\section*{Saturating trap filling in a cycled NAND cell}

\subsection*{Problem}

A model floating-gate NAND cell has a tunnel oxide of thickness $t$ and area $A$. Each program-erase cycle raises the threshold voltage by $W$ and lowers it again by $W$. Electrons crossing the oxide fill traps that were present, and empty, before the first cycle.

\medskip
\begin{tabular}{lll}
Quantity & Value & Status \\
\hline
oxide thickness $t$ & $7\,\mathrm{nm}$ & given \\
threshold window $W$ & $6\,\mathrm{V}$ & given \\
relative permittivity $\varepsilon_r$ of the oxide & $3.9$ & assumed \\
coupling ratio $\gamma$ & $0.6$ & assumed \\
trap density $N_0$ per oxide area & $10^{12}\,\mathrm{cm^{-2}}$ & assumed \\
capture cross section $s$ & $2 \times 10^{-18}\,\mathrm{cm^{2}}$ & assumed \\
trap distance $x_c$ from the channel & $t/2$ & assumed \\
\end{tabular}
\medskip

The coupling ratio is $\gamma=C_{pp}/(C_{pp}+C_t)$. Here $C_{pp}$ is the capacitance between control gate and floating gate, and $C_t=\varepsilon A/t$ is that of the tunnel oxide, with $\varepsilon=\varepsilon_r\varepsilon_0$. Both are total capacitances in farad. The elementary charge is $q>0$.

Find:
\begin{enumerate}
\item[(a)] the electron fluence through the tunnel oxide per cycle;
\item[(b)] the filled density $N(n)$ after $n$ cycles, and its characteristic cycle number;
\item[(c)] $N$ after $1000$, $10000$ and $100000$ cycles;
\item[(d)] the number of cycles that fills a fraction $f=0.9$ of the traps, for the window $W$ and for a window of $4\,\mathrm{V}$;
\item[(e)] the threshold shift due to the filled traps after $10000$ cycles, at fixed floating-gate charge;
\item[(f)] $N_0$ and $s$ of a second model cell with the same $t$, $\varepsilon_r$, $\gamma$ and $W$, whose filled density is $5 \times 10^{11}\,\mathrm{cm^{-2}}$ after $5000$ cycles and $8 \times 10^{11}\,\mathrm{cm^{-2}}$ after twice as many.
\end{enumerate}

\subsection*{Premises}

\begin{itemize}
\item The floating gate is a conductor. It couples to the control gate through $C_{pp}$ and to the channel through the tunnel oxide; other capacitances are omitted.
\item All transferred charge crosses the area $A$, uniformly. The flow keeps one direction during programming and the opposite direction during erasing.
\item Each trap holds one electron. The cross section $s$ is the same for both directions of flow.
\item Traps neither emit electrons nor are created during cycling.
\item When $W$ is converted into charge, the trapped charge is held fixed. The check after the solution bounds the resulting error.
\end{itemize}

\subsection*{Solution}

\textbf{(a) Fluence per cycle.} Let $V_F$ and $V_G$ be the potentials of floating gate and control gate, and $Q_b$ the charge on the floating-gate face toward the channel. The floating-gate charge is
\begin{equation}
Q=C_{pp}(V_F-V_G)+Q_b .
\label{balance}
\end{equation}
Constant work-function offsets drop out of all differences below. At threshold the channel is in a fixed state. With fixed trapped charge this fixes $V_F$ and $Q_b$. The threshold $V_T$ is the value of $V_G$ in this state, so
\begin{equation}
\Delta V_T=-\frac{\Delta Q}{C_{pp}} .
\label{shift}
\end{equation}
Programming adds electrons of total charge $-C_{pp}W$; erasing removes the same amount. The net charge over a cycle is zero, but the two crossings add in the fluence, the number of electrons crossing per area irrespective of direction:
\begin{equation}
F_1=\frac{2C_{pp}W}{qA}=\frac{2c_{pp}W}{q},\qquad c_{pp}=\frac{C_{pp}}{A} .
\label{fluence}
\end{equation}
The capacitance $c_{pp}$ is referred to the tunnel area $A$, whatever the area of the upper dielectric. From the definition of $\gamma$,
\begin{equation}
c_{pp}=\frac{\gamma}{1-\gamma}\,\frac{\varepsilon}{t} .
\label{cpp}
\end{equation}

Numbers:
\begin{equation}
\frac{\varepsilon}{t}
=\frac{3.9\times 8.854 \times 10^{-12}\,\mathrm{F\,m^{-1}}}{7.00 \times 10^{-9}\,\mathrm{m}}
=0.00493\,\mathrm{F\,m^{-2}},
\end{equation}
\begin{equation}
c_{pp}=\frac{0.6}{1-0.6}\times 0.00493\,\mathrm{F\,m^{-2}}
=0.00740\,\mathrm{F\,m^{-2}} .
\end{equation}
With $1\,\mathrm{F\,V}=1\,\mathrm{C}$,
\begin{equation}
F_1=\frac{2\times 0.00740\,\mathrm{F\,m^{-2}}\times 6\,\mathrm{V}}{1.602 \times 10^{-19}\,\mathrm{C}}
=5.54 \times 10^{17}\,\mathrm{m^{-2}}
=5.54 \times 10^{13}\,\mathrm{cm^{-2}} .
\end{equation}

\textbf{(b) Filling law.} Let $F$ be the fluence accumulated since the first cycle and $N$ the mean filled density. Each empty trap presents an area $s$ to the electrons. For areas that do not overlap in projection, an electron crossing at a random position is captured with probability $s(N_0-N)$. Hence
\begin{equation}
\frac{dN}{dF}=s\,(N_0-N),\qquad N(0)=0 .
\label{rate}
\end{equation}
Separate and integrate:
\begin{equation}
\int_0^{N}\frac{dN'}{N_0-N'}=\ln\frac{N_0}{N_0-N}=sF
\quad\Rightarrow\quad
N=N_0\left(1-e^{-sF}\right) .
\end{equation}
After $n$ complete cycles $F=nF_1$. With (\ref{fluence}),
\begin{equation}
N(n)=N_0\left[1-\exp\left(-\frac{2\,n\,s\,c_{pp}W}{q}\right)\right]
=N_0\left(1-e^{-n/n_c}\right),
\label{law}
\end{equation}
\begin{equation}
n_c=\frac{1}{sF_1}=\frac{q\,t\,(1-\gamma)}{2\,s\,\varepsilon\,\gamma\,W} .
\label{nc}
\end{equation}

The same law follows cycle by cycle. One cycle leaves a fraction $p=e^{-sF_1}$ of the empty traps empty, so cycle $k+1$ fills $N_0(1-p)p^k$. The geometric sum over $k=0,\dots,n-1$ is $N_0(1-p^n)$, which is (\ref{law}).

Units: $sF_1$ is $\mathrm{cm^2}\times\mathrm{cm^{-2}}$, a pure number. Thus
\begin{equation}
n_c=\frac{1}{2 \times 10^{-18}\,\mathrm{cm^2}\times 5.54 \times 10^{13}\,\mathrm{cm^{-2}}}
=9020\ \mathrm{cycles} .
\end{equation}

\textbf{(c) Filled densities.} Insert $n$ into (\ref{law}). The empty density is $N_0-N=N_0e^{-n/n_c}$.

\medskip
\begin{tabular}{llll}
$n$ & $n/n_c$ & $N$ in $\mathrm{cm^{-2}}$ & $N_0-N$ in $\mathrm{cm^{-2}}$ \\
\hline
$1000$ & $0.111$ & $1.05 \times 10^{11}$ & $8.95 \times 10^{11}$ \\
$10000$ & $1.11$ & $6.70 \times 10^{11}$ & $3.30 \times 10^{11}$ \\
$100000$ & $11.1$ & $1.00 \times 10^{12}$ & $1.54 \times 10^{7}$ \\
\end{tabular}
\medskip

The first tenfold increase of $n$ multiplies $N$ by $6.39$, the second by $1.49$. The filling saturates.

\textbf{(d) Cycles to a given fraction.} Set $N=fN_0$ in (\ref{law}):
\begin{equation}
n_f=n_c\ln\frac{1}{1-f}
=9020\times\ln\frac{1}{1-0.9}
=2.08 \times 10^{4}\ \mathrm{cycles} .
\label{nf}
\end{equation}
By (\ref{nc}), $n_c\propto 1/W$ at fixed $s$ and $c_{pp}$. For the smaller window $W'$,
\begin{equation}
n_f'=n_f\,\frac{W}{W'}
=2.08 \times 10^{4}\times\frac{6\,\mathrm{V}}{4\,\mathrm{V}}
=3.12 \times 10^{4}\ \mathrm{cycles} .
\end{equation}
The product $nW$ fixes the filled fraction. The smaller window delays the filling but leaves the final density $N_0$ unchanged.

The cycle number $n$ is varied on a logarithmic axis in the figure, which shows the filled fraction $N/N_0$ for windows of $6\,\mathrm{V}$ and $4\,\mathrm{V}$, at fixed $t=7\,\mathrm{nm}$, $\varepsilon_r=3.9$, $\gamma=0.6$ and $s=2 \times 10^{-18}\,\mathrm{cm^2}$. The curve for the smaller window has the same shape but is shifted to larger $n$, so it reaches the marked fraction $f=0.9$ later. Both curves level off at complete filling.

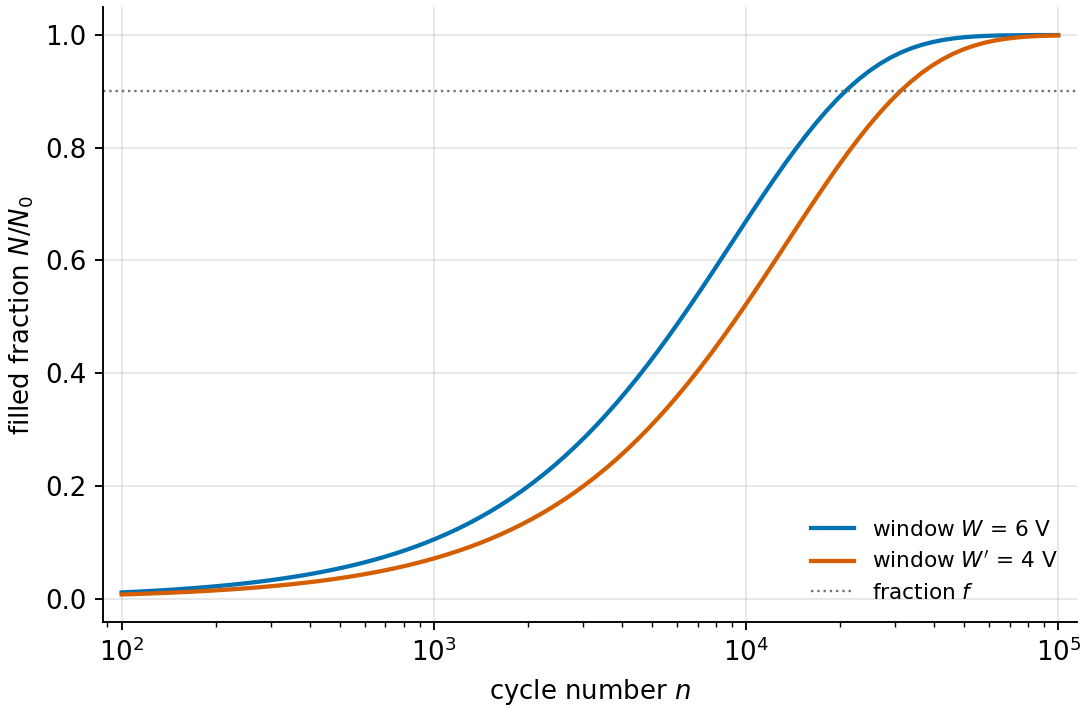

\textbf{(e) Threshold shift.} Let $x$ run from the channel ($x=0$) to the floating gate ($x=t$). The filled traps form a sheet of charge $-qN$ per area at $x_c$. At threshold the channel state, and with it the displacement $D(0)$, is fixed. By Gauss's law the sheet changes $D$ by $-qN$ for $x_c<x<t$. The floating-gate potential at threshold therefore changes by
\begin{equation}
\delta V_F=-\int_{x_c}^{t}\frac{-qN}{\varepsilon}\,dx=\frac{qN(t-x_c)}{\varepsilon} .
\end{equation}
The lower face of the floating gate carries charge $-D(t)$ per area, so $\delta Q_b/A=+qN$. At fixed $Q$, (\ref{balance}) gives
\begin{equation}
0=c_{pp}(\delta V_F-\delta V_T)+qN ,
\end{equation}
\begin{equation}
\delta V_T=qN\left(\frac{t-x_c}{\varepsilon}+\frac{1}{c_{pp}}\right) .
\label{drift}
\end{equation}
Trapped electrons raise the threshold. For $x_c=t/2$ the bracket is
\begin{equation}
\frac{t}{2\varepsilon}+\frac{1}{c_{pp}}
=101\,\mathrm{m^2\,F^{-1}}+135\,\mathrm{m^2\,F^{-1}}
=237\,\mathrm{m^2\,F^{-1}} .
\end{equation}
After $10000$ cycles the trapped charge per area has magnitude
\begin{equation}
qN=1.602 \times 10^{-19}\,\mathrm{C}\times 6.70 \times 10^{15}\,\mathrm{m^{-2}}
=0.00107\,\mathrm{C\,m^{-2}} ,
\end{equation}
and, with $1\,\mathrm{C\,F^{-1}}=1\,\mathrm{V}$,
\begin{equation}
\delta V_T=0.00107\,\mathrm{C\,m^{-2}}\times 237\,\mathrm{m^2\,F^{-1}}
=0.254\,\mathrm{V} .
\end{equation}
With all traps filled the shift is $0.379\,\mathrm{V}$.

\textbf{(f) Parameters from two readings.} Let $N_1$ be the density after $m$ cycles and $N_2$ that after $2m$. Write $u=e^{-m/n_c}$. Then
\begin{equation}
N_1=N_0(1-u),\qquad N_2=N_0(1-u^2),\qquad \frac{N_2}{N_1}=1+u .
\end{equation}
Since $0<u<1$, the readings must satisfy $N_1<N_2<2N_1$, which they do. Solve for $u$, then for $N_0$ and $s$:
\begin{equation}
u=\frac{N_2}{N_1}-1=0.600,\qquad
N_0=\frac{N_1}{1-u}=\frac{N_1^2}{2N_1-N_2}=1.25 \times 10^{12}\,\mathrm{cm^{-2}},
\end{equation}
\begin{equation}
s=\frac{\ln(1/u)}{mF_1}
=\frac{\ln(1/0.600)}{5000\times 5.54 \times 10^{13}\,\mathrm{cm^{-2}}}
=1.84 \times 10^{-18}\,\mathrm{cm^2} .
\end{equation}
The ratio of the readings fixes $s$ without knowledge of $N_0$, because $N_0$ cancels in it and $F_1$ follows from $t$, $\varepsilon_r$, $\gamma$ and $W$.

\subsection*{Check of the fixed-charge premise}

In the first cell one cycle fills at most $N_0sF_1$ traps per area, since $1-e^{-y}\le y$ for $y\ge0$. By (\ref{drift}) and (\ref{fluence}), the threshold shift $\delta_1$ from the traps filled in one cycle obeys
\begin{equation}
\frac{\delta_1}{W}\le\frac{qN_0sF_1}{W}\left(\frac{t-x_c}{\varepsilon}+\frac{1}{c_{pp}}\right)
=2sN_0\left[1+\frac{c_{pp}(t-x_c)}{\varepsilon}\right] .
\end{equation}
For $x_c=t/2$, (\ref{cpp}) turns the right side into
\begin{equation}
2sN_0\left[1+\frac{\gamma}{2(1-\gamma)}\right]=7.00 \times 10^{-6} .
\end{equation}
This bounds the relative error made in (\ref{fluence}) by converting $W$ into charge at fixed trapped charge. The fraction of crossing electrons lost to capture is at most $sN_0=2.00 \times 10^{-6}$.

\subsection*{Results}

\begin{itemize}
\item Fluence per cycle: $F_1=5.54 \times 10^{13}\,\mathrm{cm^{-2}}$.
\item Filling law: $N=N_0(1-e^{-n/n_c})$ with $n_c=9020$ cycles.
\item After $10000$ cycles: $N=6.70 \times 10^{11}\,\mathrm{cm^{-2}}$ and $\delta V_T=0.254\,\mathrm{V}$.
\item Fraction $0.9$ filled: $2.08 \times 10^{4}$ cycles at $6\,\mathrm{V}$, $3.12 \times 10^{4}$ cycles at $4\,\mathrm{V}$.
\item Second cell: $N_0=1.25 \times 10^{12}\,\mathrm{cm^{-2}}$, $s=1.84 \times 10^{-18}\,\mathrm{cm^2}$.
\end{itemize}
These values belong to the model cells defined by the stated data and assumed parameters.